When the atoms of a crystal vibrate, the electrons respond, and their response changes the frequency of the vibration. Which electrons raise it and which lower it?

Take a graphene sheet in which the two atoms of each cell swing against each other. Near the energy where its two bands touch, every filled state at $-\varepsilon$ has an empty partner at $+\varepsilon$ with the same momentum. The vibration can shake an electron from one towards the other. Such a pair behaves like a small oscillator whose natural frequency corresponds to the energy $2\varepsilon$, driven by the lattice at the phonon energy $\omega$.

A driven oscillator follows the drive in phase if its own frequency is higher than the drive's, and in opposite phase if it is lower. Here, an in-phase response pushes the atoms further along their displacement. This weakens the restoring force and lowers the phonon frequency. An opposite-phase response stiffens the vibration and raises it.

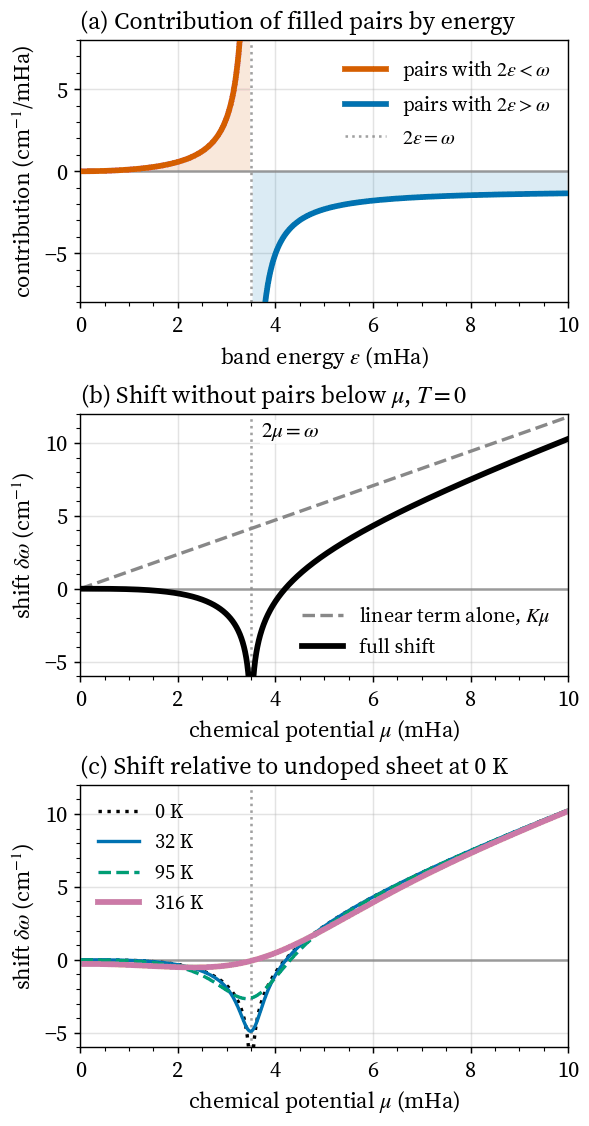

**One pair at a time.** Panel (a) shows what the filled pairs contribute to the phonon frequency, per unit of band energy. The dotted line marks resonance, so doubling its position gives the phonon energy. The sign changes there, as the driven oscillator requires.

The two ends of the curve tell us something more. At the left it starts from zero, because pairs of very low energy are few and respond weakly. At the right it levels off instead of dying away. Far above resonance each pair responds less and less, in proportion to $1/\varepsilon$, but the number of pairs grows in proportion to $\varepsilon$. The product tends to a constant.

**Removing pairs.** Now add electrons. At zero temperature they fill the upper band up to the chemical potential $\mu$, measured from the touching point. A pair whose upper state is occupied can no longer respond, by the Pauli principle. Doping therefore deletes panel (a) from the left, up to $\varepsilon=\mu$, and the phonon shifts by *minus* the area deleted. That running area is the black curve in panel (b).

It follows that the slope of the black curve should be the curve of panel (a) with its sign reversed. Test this at 6 mHa. Between $\mu=5$ and $\mu=7$ mHa the black curve climbs from about 2.3 to about 6.0 cm⁻¹, a slope of just under 2 cm⁻¹ per mHa. Compare that with the height of the blue curve at $\varepsilon=6$ mHa.

The whole shape can now be read as bookkeeping. The first pairs to go are the ones that were raising the frequency, so the phonon softens. Beyond the dotted line, doping removes pairs that were lowering it, and the phonon recovers. Find where the black curve returns to zero, and carry that energy up to panel (a). Up to there, the orange and blue areas cancel. (Each area alone grows without limit at resonance, so the comparison leaves out equal, ever narrower strips on both sides of the dotted line.) A stronger coupling between electrons and lattice would stretch both panels vertically, but it would leave this crossing where it is.

The dashed line shows what would happen if every deleted pair counted as one far above resonance. The black curve runs below it but climbs more steeply, so the gap slowly closes.

Two cautions belong here. The bottomless dip comes from evaluating the electronic response at the unshifted phonon frequency, which fails once the shift is comparable with the distance from resonance, $|2\mu-\omega|$. And the electrons in this model never collide. If collisions kept them in equilibrium with the moving lattice, the added carriers would rearrange during each swing and cancel the linear rise almost completely.

**Blurring the edge.** At a finite temperature $T$ the boundary between filled and empty states is no longer sharp. Each warm curve in panel (c) is the 0 K curve averaged over a window of chemical potentials, whose full width at half height is about $3.5\,k_\mathrm{B}T$, with $k_\mathrm{B}$ the Boltzmann constant.

At 32 K, $k_\mathrm{B}T$ is 0.1 mHa and the window is 0.35 mHa wide, so the dip survives with a rounded bottom. At 316 K the window is ten times wider. Centred on the dotted line, it reaches from about 1.75 to 5.25 mHa. It takes in the dip, but also a stretch on the right where the 0 K shift climbs to almost 3 cm⁻¹. Follow the pink curve to the dotted line to see how nearly the two cancel. Its shallow minimum lies further left, where the window catches less of that rise.

At the right edge of the panel, temperature hardly matters. The 0 K curve is nearly straight there, and averaging a straight line over a symmetric window returns the value at the centre.

The energies and shifts come from round model parameters, not from measurements on graphene. The rule behind them is more general: an excitation below the phonon energy pushes the phonon up, one above pushes it down, and blocking an excitation takes its push away.